\section{In-plane stress anisotropy of a coherent (110) layer}

\subsection{Premises and conventions}

A cubic layer of uniform thickness lies on a thick cubic substrate whose surface is (110). The crystal axes of the two solids are parallel, and the interface is coherent. The substrate is unstrained, the layer is laterally extended, and its strain is uniform. Strains are small, so that linear elasticity applies, and they are measured from the relaxed layer. Tensile strain and tensile stress are positive.

Let $x,y,z$ be the cubic axes [100], [010] and [001]. The derivation uses the orthonormal vectors
\begin{equation}
\mathbf n=\frac{1}{\sqrt2}\begin{pmatrix}1\\1\\0\end{pmatrix},\qquad
\mathbf t=\frac{1}{\sqrt2}\begin{pmatrix}1\\-1\\0\end{pmatrix},\qquad
\mathbf k=\begin{pmatrix}0\\0\\1\end{pmatrix}.
\label{eq:triad}
\end{equation}
The vector $\mathbf n$ is the surface normal, and $\mathbf t$ and $\mathbf k$ are the in-plane directions $[1\bar10]$ and [001]. The stress along a unit vector $\mathbf u$ means the normal component $\mathbf u^{T}\sigma\,\mathbf u$.

With tensor shear strains, $\varepsilon_{xy}=\tfrac12(\partial_x u_y+\partial_y u_x)$, Hooke's law for a cubic crystal reads
\begin{equation}
\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz}),\qquad
\sigma_{xy}=2C_{44}\varepsilon_{xy},
\label{eq:hooke}
\end{equation}
and the other components follow by permutation of the axes. The layer is elastically stable, which for a cubic crystal means
\begin{equation}
C_{44}>0,\qquad C_{11}-C_{12}>0,\qquad C_{11}+2C_{12}>0 .
\label{eq:stability}
\end{equation}

\subsection{The strain allowed by coherence}

Let $a_S$ and $a_L$ be the relaxed lattice parameters of substrate and layer. Coherence stretches every in-plane length of the layer by the factor $a_S/a_L$. The in-plane strain is therefore the same in all directions,
\begin{equation}
e=\frac{a_S-a_L}{a_L},
\label{eq:misfit}
\end{equation}
and the in-plane shear strain $\mathbf t^{T}\varepsilon\,\mathbf k$ is zero. The three components of $\varepsilon$ that involve $\mathbf n$ remain free. With unknowns $q$, $s$ and $r$, the general strain is
\begin{equation}
\varepsilon=e\,\mathbf 1+q\,\mathbf n\mathbf n^{T}
+\frac{s}{2}\left(\mathbf n\mathbf t^{T}+\mathbf t\mathbf n^{T}\right)
+\frac{r}{2}\left(\mathbf n\mathbf k^{T}+\mathbf k\mathbf n^{T}\right).
\label{eq:ansatz}
\end{equation}
The strain along the normal is $\varepsilon_{nn}=e+q$. Inserting the vectors of Eq.~\eqref{eq:triad} gives the components on the cubic axes,
\begin{equation}
\varepsilon=\begin{pmatrix}
e+\frac{q+s}{2} & \frac q2 & \frac{r}{2\sqrt2}\\[2pt]
\frac q2 & e+\frac{q-s}{2} & \frac{r}{2\sqrt2}\\[2pt]
\frac{r}{2\sqrt2} & \frac{r}{2\sqrt2} & e
\end{pmatrix}.
\label{eq:strainmatrix}
\end{equation}

\subsection{The free surface fixes the remaining strains}

The upper surface carries no traction, so $\sigma\mathbf n=0$ there. Because the strain is uniform, the stress is uniform too, and $\sigma\mathbf n=0$ holds throughout the layer. The three components of this condition are evaluated in turn.

For the component along $\mathbf t$, the vectors give $\mathbf t^{T}\sigma\,\mathbf n=\tfrac12(\sigma_{xx}-\sigma_{yy})$. Hooke's law turns the difference of the two stresses into $(C_{11}-C_{12})(\varepsilon_{xx}-\varepsilon_{yy})$, and $\varepsilon_{xx}-\varepsilon_{yy}=s$. Hence
\begin{equation}
\mathbf t^{T}\sigma\,\mathbf n=\tfrac12(C_{11}-C_{12})\,s=0 .
\label{eq:tractiont}
\end{equation}
For the component along $\mathbf k$,
\begin{equation}
\mathbf k^{T}\sigma\,\mathbf n=\frac{\sigma_{xz}+\sigma_{yz}}{\sqrt2}=C_{44}\,r=0 .
\label{eq:tractionk}
\end{equation}
The stability conditions make both coefficients positive, so $s=0$ and $r=0$. The layer has no shear strain relative to its surface normal.

With $s=r=0$ the stresses on the cubic axes are
\begin{equation}
\sigma_{xx}=\sigma_{yy}=(C_{11}+2C_{12})\,e+\tfrac12(C_{11}+C_{12})\,q,
\label{eq:sxx}
\end{equation}
\begin{equation}
\sigma_{zz}=(C_{11}+2C_{12})\,e+C_{12}\,q,\qquad \sigma_{xy}=C_{44}\,q,
\label{eq:szz}
\end{equation}
while $\sigma_{xz}=\sigma_{yz}=0$. The normal component of the traction is $\mathbf n^{T}\sigma\,\mathbf n=\sigma_{xx}+\sigma_{xy}$. Setting it to zero gives
\begin{equation}
(C_{11}+2C_{12})\,e+\tfrac12(C_{11}+C_{12}+2C_{44})\,q=0 .
\label{eq:normal}
\end{equation}
The factor multiplying $q$ is positive, because
\begin{equation}
C_{11}+C_{12}+2C_{44}=\tfrac23(C_{11}+2C_{12})+\tfrac13(C_{11}-C_{12})+2C_{44}
\label{eq:positive}
\end{equation}
is a sum of positive terms by Eq.~\eqref{eq:stability}. The solution is therefore unique:
\begin{equation}
q=-\frac{2(C_{11}+2C_{12})}{C_{11}+C_{12}+2C_{44}}\,e .
\label{eq:q}
\end{equation}
Adding $e$ yields the strain along the normal,
\begin{equation}
\varepsilon_{nn}=e+q=-\frac{C_{11}+3C_{12}-2C_{44}}{C_{11}+C_{12}+2C_{44}}\,e .
\label{eq:enn}
\end{equation}

\subsection{The two in-plane stresses and their difference}

The stress along $[1\bar10]$ is $\sigma_t=\mathbf t^{T}\sigma\,\mathbf t=\sigma_{xx}-\sigma_{xy}$. The free surface requires $\sigma_{xx}=-\sigma_{xy}$, so $\sigma_t=-2\sigma_{xy}=-2C_{44}q$. With Eq.~\eqref{eq:q},
\begin{equation}
\sigma_t=\frac{4C_{44}(C_{11}+2C_{12})}{C_{11}+C_{12}+2C_{44}}\,e .
\label{eq:sigt}
\end{equation}
The stress along [001] is $\sigma_k=\sigma_{zz}$. Inserting $q$ into Eq.~\eqref{eq:szz} and taking out the common factor gives
\begin{equation}
\sigma_k=(C_{11}+2C_{12})\left[1-\frac{2C_{12}}{C_{11}+C_{12}+2C_{44}}\right]e
=\frac{(C_{11}+2C_{12})(C_{11}-C_{12}+2C_{44})}{C_{11}+C_{12}+2C_{44}}\,e .
\label{eq:sigk}
\end{equation}
The two expressions share their prefactor. In the difference, the remaining factors combine to $4C_{44}-(C_{11}-C_{12}+2C_{44})=2C_{44}+C_{12}-C_{11}$. The result is
\begin{equation}
\boxed{\;\Delta\sigma\equiv\sigma_t-\sigma_k
=\frac{(2C_{44}+C_{12}-C_{11})(C_{11}+2C_{12})}{C_{11}+C_{12}+2C_{44}}\,e\;}
\label{eq:main}
\end{equation}

\subsection{Sign, ratio and the isotropic case}

By Eqs.~\eqref{eq:stability} and \eqref{eq:positive}, the factor $(C_{11}+2C_{12})/(C_{11}+C_{12}+2C_{44})$ is positive. For $e\neq0$ the difference therefore vanishes if and only if
\begin{equation}
2C_{44}=C_{11}-C_{12}.
\label{eq:iso}
\end{equation}
This is the condition of elastic isotropy. To show that it is sufficient, Hooke's law is written as
\begin{equation}
\sigma=C_{12}\,(\operatorname{tr}\varepsilon)\,\mathbf 1+2C_{44}\,\varepsilon
+(C_{11}-C_{12}-2C_{44})\,\operatorname{diag}(\varepsilon_{xx},\varepsilon_{yy},\varepsilon_{zz}).
\label{eq:split}
\end{equation}
Under Eq.~\eqref{eq:iso} the last term drops out, and the remaining law has the same form in every rotated frame. To show that it is necessary, consider the strain $\operatorname{diag}(1,-1,0)$ times a small amplitude. Its stress is $C_{11}-C_{12}$ times the strain. A rotation by a quarter of a right angle's double, that is by $\pi/4$ about $z$, turns it into a pure $\varepsilon_{xy}$ strain, whose stress is $2C_{44}$ times the strain. An isotropic solid must give both the same factor.

The ratio of the two stresses depends on the elastic constants through the single parameter $Z=2C_{44}/(C_{11}-C_{12})$:
\begin{equation}
\frac{\sigma_t}{\sigma_k}=\frac{4C_{44}}{C_{11}-C_{12}+2C_{44}}=\frac{2Z}{1+Z}.
\label{eq:ratio}
\end{equation}
Both stresses have the sign of $e$. If $Z>1$, the stress along $[1\bar10]$ has the larger magnitude. It is then the more tensile one for $e>0$ and the more compressive one for $e<0$.

\subsection{Stress along other in-plane directions}

Since $\mathbf t^{T}\sigma\,\mathbf k=(\sigma_{xz}-\sigma_{yz})/\sqrt2=0$ and $\sigma\mathbf n=0$, the stress tensor is $\sigma=\sigma_t\,\mathbf t\mathbf t^{T}+\sigma_k\,\mathbf k\mathbf k^{T}$. Let $\mathbf u=\cos\theta\,\mathbf t+\sin\theta\,\mathbf k$ be an in-plane direction at the angle $\theta$ from $[1\bar10]$, and let $\mathbf v=-\sin\theta\,\mathbf t+\cos\theta\,\mathbf k$ be perpendicular to it. Then
\begin{equation}
\mathbf u^{T}\sigma\,\mathbf u=\sigma_k+\Delta\sigma\cos^2\theta,\qquad
\mathbf u^{T}\sigma\,\mathbf v=-\tfrac12\,\Delta\sigma\,\sin2\theta .
\label{eq:angle}
\end{equation}
The normal stress takes its extreme values along $[1\bar10]$ and [001], so $|\Delta\sigma|$ is the full range of the in-plane normal stress. The in-plane shear stress reaches its largest magnitude, $|\Delta\sigma|/2$, at $\theta=\pi/4$.

\subsection{Check from stress to strain}

The result can be confirmed by inverting Hooke's law. The stress tensor has the components $\sigma_{xx}=\sigma_{yy}=\sigma_t/2$, $\sigma_{xy}=-\sigma_t/2$ and $\sigma_{zz}=\sigma_k$. From Eq.~\eqref{eq:hooke},
\begin{equation}
\varepsilon_{zz}-\varepsilon_{xx}=\frac{\sigma_k-\sigma_t/2}{C_{11}-C_{12}},\qquad
\varepsilon_{xy}=-\frac{\sigma_t}{4C_{44}} .
\label{eq:inverse}
\end{equation}
The strain along [001] is $\varepsilon_{zz}$, and the strain along $[1\bar10]$ is $\varepsilon_{xx}-\varepsilon_{xy}$. Their equality requires
\begin{equation}
\frac{\sigma_k-\sigma_t/2}{C_{11}-C_{12}}-\frac{\sigma_t}{4C_{44}}=0 ,
\label{eq:equalstrain}
\end{equation}
which reproduces Eq.~\eqref{eq:ratio}. The trace of Hooke's law, $\sigma_t+\sigma_k=(C_{11}+2C_{12})(3e+q)$, fixes the common scale and agrees with Eqs.~\eqref{eq:q}, \eqref{eq:sigt} and \eqref{eq:sigk}.

\subsection{Numerical illustration: a silicon--carbon layer on Si(110)}

Consider a coherent layer of Si$_{0.985}$C$_{0.015}$ on Si(110), with carbon fraction $y=0.015$. The model takes all carbon as substitutional and the lattice parameter as linear in composition, $a_L=a_S(1-\kappa y)$, with an assumed contraction coefficient $\kappa=0.35$. Equation~\eqref{eq:misfit} then gives
\begin{equation}
e=\frac{\kappa y}{1-\kappa y}=0.528\,\% ,
\label{eq:enum}
\end{equation}
a tensile strain.

The stiffness of the layer is assumed equal to that of bulk silicon, for which the compiled values (Oses 2018) are $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa. They satisfy Eq.~\eqref{eq:stability}. The combinations in Eq.~\eqref{eq:main} are
\begin{equation}
\begin{aligned}
2C_{44}+C_{12}-C_{11}&=57.32\ \mathrm{GPa},\\
C_{11}+2C_{12}&=293.52\ \mathrm{GPa},\\
C_{11}+C_{12}+2C_{44}&=388.60\ \mathrm{GPa}.
\end{aligned}
\label{eq:combos}
\end{equation}
By Eq.~\eqref{eq:enn} the layer contracts along its normal by $0.270\,\%$. The in-plane stresses of the model layer are
\begin{equation}
\sigma_t=1267.8\ \mathrm{MPa},\qquad
\sigma_k=1039.3\ \mathrm{MPa},
\label{eq:stressnum}
\end{equation}
with the ratio $\sigma_t/\sigma_k=1.22$. The tension along $[1\bar10]$ exceeds that along [001] by
\begin{equation}
\Delta\sigma=228.5\ \mathrm{MPa}.
\label{eq:final}
\end{equation}

The vanishing of $\Delta\sigma$ at elastic isotropy, Eq.~\eqref{eq:iso}, is illustrated by plotting $\sigma_t$ and $\sigma_k$ against $C_{44}$, with $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $e=0.528\,\%$ held fixed. The curves cross at $C_{44}=(C_{11}-C_{12})/2=50.85$~GPa; below this value the tension along [001] is the larger one, above it the tension along $[1\bar10]$. The silicon value of $C_{44}$ lies above the crossing.

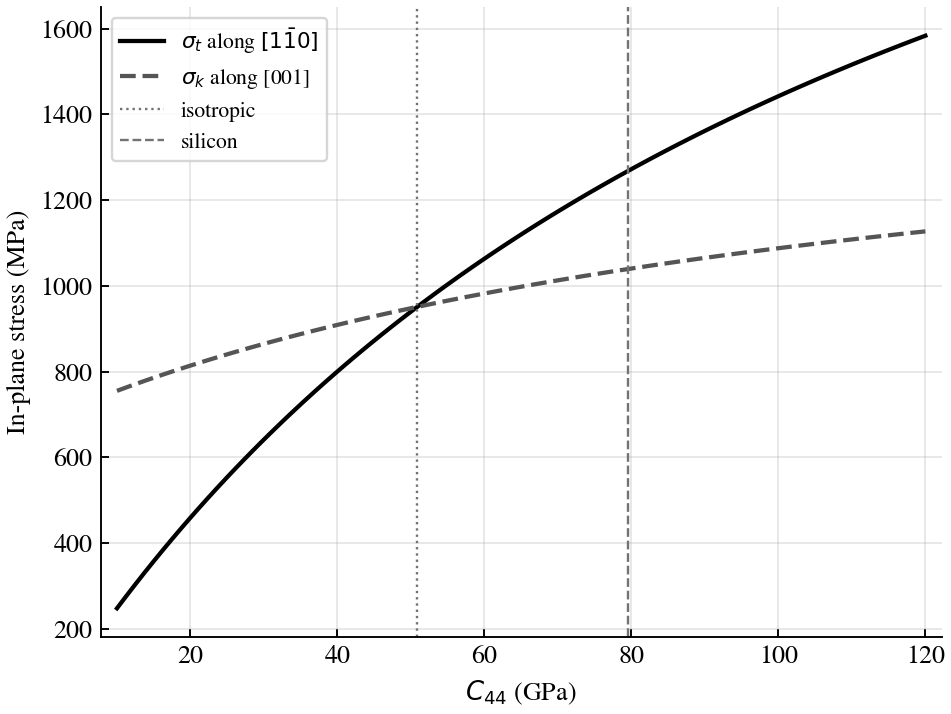

